# Finding the optimum avalanche gain from noise readings

An avalanche photodiode multiplies its photocurrent by a mean gain $M$ before the current reaches the amplifier. Raising $M$ lifts the signal above the amplifier noise, but the randomness of the multiplication adds noise of its own. At a given primary current, two parameters fix the best compromise in the model below: the ionization ratio $k$ of the diode and the current-noise density $S_a$ of the amplifier. On this page we infer both from six noise readings, find the optimum gain, and follow the errors of the data into each result.

## The readings

The device is a model InGaAs/InP receiver for 10 Gb/s, held at 300 K. Light of wavelength 1550 nm is absorbed in an InGaAs layer, and the photocarriers are multiplied in an InP layer. All readings are made for this exercise and rounded as data are. The parameters inferred from them belong to the model receiver, not to the two materials.

Steady light produces a primary current $I$, the photocurrent before multiplication. A separate calibration gives $I$ = 2.00 µA. The bias is raised in steps, and at each step we record the mean multiplied current $J$ and the total current-noise density $S$, referred to the amplifier input. All noise densities are one-sided: the shot noise of an unmultiplied current $I$ is $2qI$, where $q$ is the elementary charge.

| Reading $i$ | $J_i$ (µA) | $S_i$ (pA²/Hz) |
|---|---|---|
| 1 | 6.0 | 165 |
| 2 | 12.0 | 228 |
| 3 | 18.0 | 409 |
| 4 | 24.0 | 705 |
| 5 | 32.0 | 1470 |
| 6 | 40.0 | 2570 |

The data carry two kinds of error:

- Each $S_i$ has an independent Gaussian error, rounding included, with relative standard deviation $\varepsilon$ = 2 %.
- The calibration of $I$ has a relative standard deviation $\sigma_\eta$ = 5 %. This is a single error shared by all six readings, and it is independent of the errors in $S_i$.

The currents $J_i$ are treated as free of error. The problem is to find $k$ and $S_a$, then the optimum gain $M_*$, the multiplied current $J_*$ at that gain and the peak signal-to-noise ratio, each with its standard error.

## The model

The results rest on three premises.

1. **Pure injection.** The photon energy is 0.800 eV, below the compiled InP band gap of 1.35 eV at 300 K (Wing 2021), so the light makes no pairs in the InP by band-to-band absorption. We take one kind of carrier to enter the multiplication layer from the absorber. The whole primary current is multiplied, it does not depend on bias, and the dark current is zero. The gain is therefore $M=J/I$.
2. **Local ionization.** A carrier's probability of ionizing per unit length depends on the local field and not on its past. The ratio $k$ of the two ionization coefficients is the same throughout the layer and at every bias, with $0\le k\le1$.
3. **Flat, independent noise.** The primary carriers arrive as a Poisson stream. The gain and the noise densities are independent of frequency across the receiver band. The amplifier noise is independent of bias and uncorrelated with the diode noise.

For electron injection, $k$ is the hole coefficient divided by the electron coefficient. The local model keeps its form when electrons and holes exchange roles, so it covers hole injection with the ratio inverted. The **equivalent electron-injection $k$** used here is thus the coefficient of the opposite carrier divided by that of the injected carrier, whichever carrier is injected.

Under these premises McIntyre's formula gives the excess noise factor, the mean square of the gain divided by the square of its mean:

$$F(M)=kM+(1-k)\left(2-\frac1M\right).\tag{1}$$

The diode contributes a noise density $2qIM^2F$. Uncorrelated densities add, so the readings are modelled by

$$S=S_a+2qIM^2F(M).\tag{2}$$

For data reception we take equally likely ones and zeros with primary currents $2I$ and $0$. The mean primary current is then $I$, and the mean-square signal about that mean is $I^2$ before multiplication. Because (2) is linear in the primary current, the time-averaged noise density is (2) evaluated at the mean current. We take the signal to pass undistorted, and we assume a noise bandwidth $B$ of 0.75 times the bit rate, or 7.50 GHz.

We define the signal-to-noise ratio as the mean-square signal divided by the time-averaged noise variance:

$$\mathrm{SNR}=\frac{M^2I^2}{BS}=\frac{I}{qB\,N(M)},\qquad N(M)=2F(M)+\frac{\rho}{M^2},\qquad \rho=\frac{S_a}{qI}.\tag{3}$$

Here $N$ is the total noise referred to the primary current, in units of $qI$. The amplifier enters through the dimensionless number $\rho$.

## The optimum gain

Maximizing the SNR at fixed $I$ means minimizing $N$. From (1), $dF/dM=k+(1-k)/M^2$, and hence

$$\frac{dN}{dM}=\frac{2}{M^3}\left[kM^3+(1-k)M-\rho\right].\tag{4}$$

The polynomial $kM^3+(1-k)M$ equals 1 at $M=1$. Its slope $3kM^2+1-k$ is positive, and it grows without bound. For $\rho>1$ the bracket therefore changes sign once, from negative to positive, at a gain above 1. The SNR peaks at that root:

$$\boxed{\,kM_*^3+(1-k)M_*=\frac{S_a}{qI}\,}\qquad\text{for } S_a>qI.\tag{5}$$

For $\rho\le1$ the noise $N$ rises at all gains above 1, and the best choice is $M=1$. The bandwidth does not appear in (5), so the assumed $B$ affects the height of the peak but not its position.

Using (5) to eliminate $\rho$ from $N$ gives the minimum noise,

$$N_*=3kM_*+(1-k)\left(4-\frac1{M_*}\right).\tag{6}$$

To evaluate (5) and (6) we need $k$ and $\rho$ from the readings.

## Turning the readings into a straight line

Collecting the terms in $k$ in (1) gives

$$M^2F=2M^2-M+kM(M-1)^2.$$

Divide (2) by $qI$ and move the part that contains no unknown to the left. The result is a straight line with intercept $\rho$ and slope $k$:

$$y=\rho+kx,\qquad x=2M(M-1)^2,\qquad y=\frac{S}{qI}-2\,(2M^2-M).\tag{7}$$

For now we hold $I$ at its calibrated value. The $x_i$ are then fixed, and each $y_i$ has the standard deviation $\sigma_i=\varepsilon S_i/(qI)$. Notice that $\sigma_i$ is proportional to the whole reading $S_i$, because subtracting a known term leaves the absolute error unchanged.

We minimize

$$\chi^2=\sum_i w_i\,(y_i-\rho-kx_i)^2,\qquad w_i=1/\sigma_i^2,$$

with the weights computed from the readings and then held fixed. Define

$$W=\sum_i w_i,\qquad \bar x=\frac1W\sum_i w_ix_i,\qquad Q=\sum_i w_i(x_i-\bar x)^2,$$

and let a bar denote the same weighted mean for any other quantity. Setting the derivatives of $\chi^2$ with respect to $\rho$ and $k$ to zero gives

$$k=\frac1Q\sum_i w_i(x_i-\bar x)\,y_i,\qquad \rho=\bar y-k\bar x.\tag{8}$$

The table lists the transformed data. Its last column is the residual of the fitted line, $r_i=y_i-\rho-kx_i$, in units of $\sigma_i$.

| $i$ | $M_i$ | $x_i$ | $y_i$ | $\sigma_i$ | $r_i/\sigma_i$ |
|---|---|---|---|---|---|
| 1 | 3.0 | 24 | 485 | 10 | 0.60 |
| 2 | 6.0 | 300 | 580 | 14 | -1.06 |
| 3 | 9.0 | 1152 | 970 | 26 | 0.71 |
| 4 | 12.0 | 2904 | 1648 | 44 | -0.91 |
| 5 | 16.0 | 7200 | 3596 | 92 | 1.13 |
| 6 | 20.0 | 14440 | 6460 | 160 | -0.44 |

The sums are $W$ = 0.0166, $\bar x$ = 385.6, $\bar y$ = 630.6 and $Q$ = 1.86 × 10⁴. Equation (8) gives $k$ = 0.420 and $\rho$ = 469, so that $S_a=qI\rho$ = 150 pA²/Hz.

Six readings and two fitted parameters leave four degrees of freedom. If the model and $I$ are right, the minimum of $\chi^2$ has mean 4 and standard deviation $\sqrt8$. We find 4.28, within one standard deviation of that mean.

Since $\rho>1$, equation (5) applies, and its root is $M_*$ = 10.3. This lies between the gains of readings 3 and 4, so the optimum is inside the range of the data. The corresponding current is $J_*=IM_*$ = 20.7 µA, and the excess noise factor is 5.44. Equations (6) and (3) give $N_*$ = 15.3 and a peak ratio $\mathrm{SNR}_*$ = 109, or 20.4 dB. That is 14.9 dB above the model's value at unity gain, where $N=2+\rho$.

The gain $M$ is varied in the figure, which compares the SNR from (3) with the six readings, plotted as $J_i^2/(BS_i)$, at fixed $I$ = 2.00 µA, $B$ = 7.50 GHz, $k$ = 0.420 and $\rho$ = 469. With amplifier noise alone the ratio would rise as $M^2$, and with diode noise alone it would fall as $1/F(M)$. The full curve lies below both limits and passes through a broad maximum at $M_*$ = 10.3, with readings on either side.

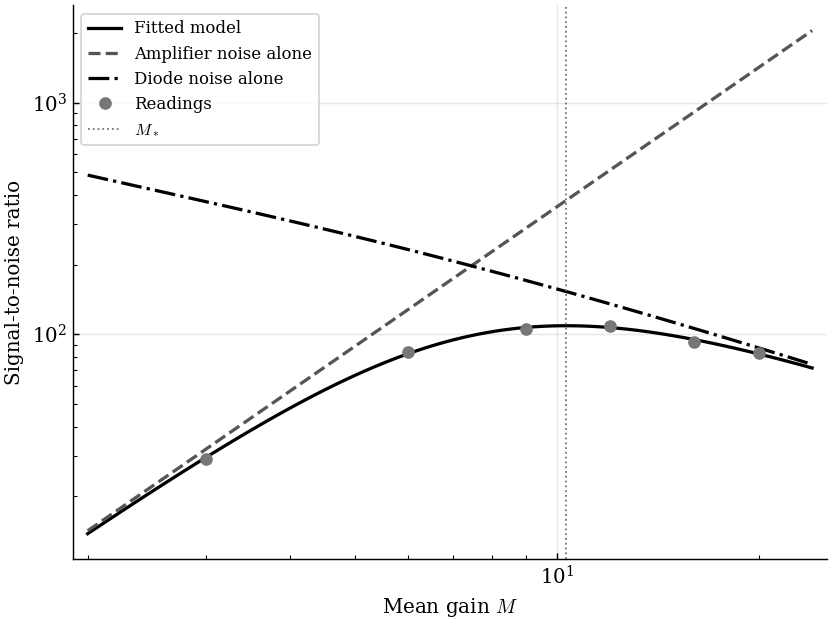

## How the reading errors carry through

All errors are propagated to first order, with derivatives evaluated at the fitted values. The symbol $\delta$ marks the change in an inferred quantity.

### The fitted line

Errors $\delta y_i$ change the weighted mean and the slope by

$$\delta\bar y=\frac1W\sum_i w_i\,\delta y_i,\qquad \delta k=\frac1Q\sum_i w_i(x_i-\bar x)\,\delta y_i.$$

The $\delta y_i$ are independent, with variances $1/w_i$. It follows that $\delta\bar y$ has variance $1/W$ and $\delta k$ has variance $1/Q$. Their covariance is $\sum_i w_i(x_i-\bar x)/(WQ)$, which vanishes by the definition of $\bar x$.

The height of the fitted line at any abscissa $X$ changes by $\delta\rho+X\,\delta k=\delta\bar y+(X-\bar x)\,\delta k$. Its variance is therefore

$$V(X)=\frac1W+\frac{(X-\bar x)^2}{Q}.\tag{9}$$

The remaining errors in this section follow from (9) by a choice of $X$.

The slope has the standard error $\sigma_k=Q^{-1/2}$ = 0.0073, and the intercept has $\sigma_\rho=\sqrt{V(0)}$ = 8.3. Their covariance is $-\bar x/Q$, which corresponds to a correlation coefficient of −0.34. The two ends of the gain range do different work: reading 1 supplies 57 % of $W$, while readings 5 and 6 together supply 71 % of $Q$.

### The optimum gain

Differentiating (5) gives

$$\delta M_*=\frac{\delta\rho-(M_*^3-M_*)\,\delta k}{D},\qquad D=3kM_*^2+1-k.\tag{10}$$

In relative terms this reads

$$\frac{\delta M_*}{M_*}=\frac{\rho}{M_*D}\,\frac{\delta\rho}{\rho}-\frac{k(M_*^2-1)}{D}\,\frac{\delta k}{k}.$$

The two fractions that multiply the relative errors are 0.336 and 0.329. Both are close to 1/3, the value obtained by keeping the cubic term of (5) alone, for which $M_*=(\rho/k)^{1/3}$. A relative error in either parameter thus reaches the optimum gain reduced to about a third.

The numerator of (10) is the change in the line's height at $X=-(M_*^3-M_*)$. By (9),

$$\sigma_M=\frac1D\sqrt{\frac1W+\frac{(M_*^3-M_*+\bar x)^2}{Q}},\tag{11}$$

which gives 0.099. Treating $\rho$ and $k$ as uncorrelated would give the smaller value 0.085. The correlation increases the error because an overestimate of $\rho$ tends to come with an underestimate of $k$, and by (10) both raise $M_*$. At fixed $I$, the standard error of $J_*$ is $I\sigma_M$.

### The peak signal-to-noise ratio

Since $dN/dM=0$ at the optimum, a shift of $M_*$ does not change $N_*$ to first order. What remains is the change of $N$ at fixed gain. Equations (3) and (7) give $M^2N=\rho+kx+2(2M^2-M)$, so with $x_*=x(M_*)$,

$$\frac{\delta\,\mathrm{SNR}_*}{\mathrm{SNR}_*}=-\frac{\delta\rho+x_*\,\delta k}{M_*^2N_*}.\tag{12}$$

The relative standard error is $\sqrt{V(x_*)}/(M_*^2N_*)$, or 0.79 %.

## How the calibration error carries through

An error in $I$ rescales all six gains together, so it cannot be included by enlarging the independent errors $\sigma_i$. To follow it, write the model in terms of the recorded current $J$:

$$S(J)=S_a+2q\left[\frac{2J^2}{I}-J+kJ\left(\frac JI-1\right)^2\right].\tag{13}$$

Suppose the value used for $I$ is too large by a small fraction $\eta$. Differentiating (13) at fixed $J$, $S_a$ and $k$ shows that the model curve drops by $qI\,u(M)\,\eta$, where

$$u(M)=4M^2\left[1+k(M-1)\right].$$

The readings have not moved, so the fit makes up as much of this drop as it can by changing $S_a$ and $k$. Those changes raise the curve by $qI\,[\,\delta S_a/(qI)+x\,\delta k\,]$. The best compensation is therefore $\eta$ times the weighted least-squares line $a+bx$ through the points $(x_i,u_i)$, with $u_i=u(M_i)$. Terms containing the product of $\eta$ and a residual are of second order in the errors and are dropped.

Applying (8) with $u_i$ in place of $y_i$ gives

$$b=\frac1Q\sum_i w_i(x_i-\bar x)\,u_i,\qquad a=\bar u-b\bar x,$$

with the values $a$ = 89.1 and $b$ = 1.04. The inferred parameters change by

$$\delta k=b\,\eta,\qquad \delta S_a=qIa\,\eta,\qquad \delta\rho=(a-\rho)\,\eta.\tag{14}$$

The term $-\rho\eta$ arises because $\rho=S_a/(qI)$ has $I$ in its denominator. Inserting (14) into (10), and using $J_*=IM_*$, we obtain

$$\frac{\delta M_*}{M_*}=\frac{a-\rho-(M_*^3-M_*)\,b}{M_*D}\,\eta,\qquad \frac{\delta J_*}{J_*}=\eta+\frac{\delta M_*}{M_*}.\tag{15}$$

For the peak ratio, write (3) as $\mathrm{SNR}=J^2/[B\,S(J)]$. This is stationary in $J$ at the optimum, so its relative change is minus that of the fitted curve at $J_*$. The curve changes there by the compensation minus the drop, which gives

$$\frac{\delta\,\mathrm{SNR}_*}{\mathrm{SNR}_*}=\frac{u(M_*)-a-bx_*}{M_*^2N_*}\,\eta.\tag{16}$$

As a check, we can repeat the whole fit with $I$ raised by 5 %. The new fit gives $k$ = 0.474, $M_*$ = 9.80 and $J_*$ = 20.6 µA. The first-order formulas (14) and (15) predict 0.472, 9.77 and 20.6 µA.

### Could the noise readings fix the primary current themselves?

The part of $u$ that the line $a+bx$ cannot absorb makes the fit worse. For readings that lie on the true curve, a calibration error $\eta$ raises the minimum of $\chi^2$ by $\eta^2\sum_i w_i(u_i-a-bx_i)^2$. If $I$ were fitted as a third parameter, its relative standard error would be the value of $\eta$ at which this rise equals 1:

$$\sigma_{\eta,\mathrm{fit}}=\Big[\sum_i w_i\,(u_i-a-bx_i)^2\Big]^{-1/2}.\tag{17}$$

This comes to 11 %, larger than the 5 % of the calibration. An error of one calibration standard deviation raises $\chi^2$ by 0.22, so an acceptable $\chi^2$ does not confirm the calibration at that level. We keep $I$ at its calibrated value.

## Results and error budget

In the table, the sensitivity is the relative change of a quantity divided by $\eta$, taken from (14) to (16). The calibration error is the magnitude of the sensitivity times $\sigma_\eta$ times the value. The two sources of error are independent and add in quadrature.

| Quantity | Value | Error from readings | Sensitivity | Error from calibration | Combined error |
|---|---|---|---|---|---|
| $k$ | 0.420 | 0.0073 | 2.47 | 0.052 | 0.052 |
| $S_a$ (pA²/Hz) | 150 | 2.6 | 0.19 | 1.4 | 3.0 |
| $M_*$ | 10.3 | 0.099 | −1.09 | 0.56 | 0.57 |
| $J_*$ (µA) | 20.7 | 0.20 | −0.085 | 0.088 | 0.22 |
| $\mathrm{SNR}_*$ | 109 | 0.86 | 0.088 | 0.48 | 0.99 |

The calibration dominates the errors of $k$ and $M_*$. The term of highest order in $J$ in (13) contains the combination $k/I^2$, which by itself would give $k$ a sensitivity of 2; the full fit gives 2.47. Repeating the noise readings at the same six currents would shrink the errors from the readings and leave this contribution in place.

For $S_a$, $J_*$ and $\mathrm{SNR}_*$, the readings contribute more than the calibration. The weak sensitivity of the last two follows from the form $\mathrm{SNR}=J^2/[B\,S(J)]$, which contains the recorded quantities and no $I$. Its maximum lies where

$$\frac{d\ln S}{d\ln J}=2.$$

The calibration reaches $J_*$ through the shape of the curve (13) that interpolates between the readings, whereas $M_*=J_*/I$ also contains $I$ directly. The combined relative error is 1.0 % for $J_*$, against 5.5 % for $M_*$.

## What the remaining error costs

Differentiating (4) at its zero gives $d^2N/dM^2=2D/M_*^3$. Expanding (3) to second order about the optimum, a gain that misses $M_*$ by $\Delta M$ lowers the SNR by the fraction

$$L=C\left(\frac{\Delta M}{M_*}\right)^2,\qquad C=\frac{D}{M_*N_*}=\frac{3kM_*+(1-k)/M_*}{3kM_*+(1-k)(4-1/M_*)}.\tag{18}$$

For $M_*>1$ we have $1/M_*<4-1/M_*$, so $C\le1$. With the fitted parameters, $C$ = 0.855.

To operate the model receiver at its optimum, keep the same mean illumination and adjust the bias until the mean current equals the inferred $J_*$. The gain reached and the true optimum gain are both currents divided by the same true $I$, so the relative miss in gain equals the relative error of $J_*$. With $J_*$ = 20.66 ± 0.22 µA, equation (18) gives an expected SNR loss of 0.0094 %, even though the same data leave $k$ uncertain by 12 %.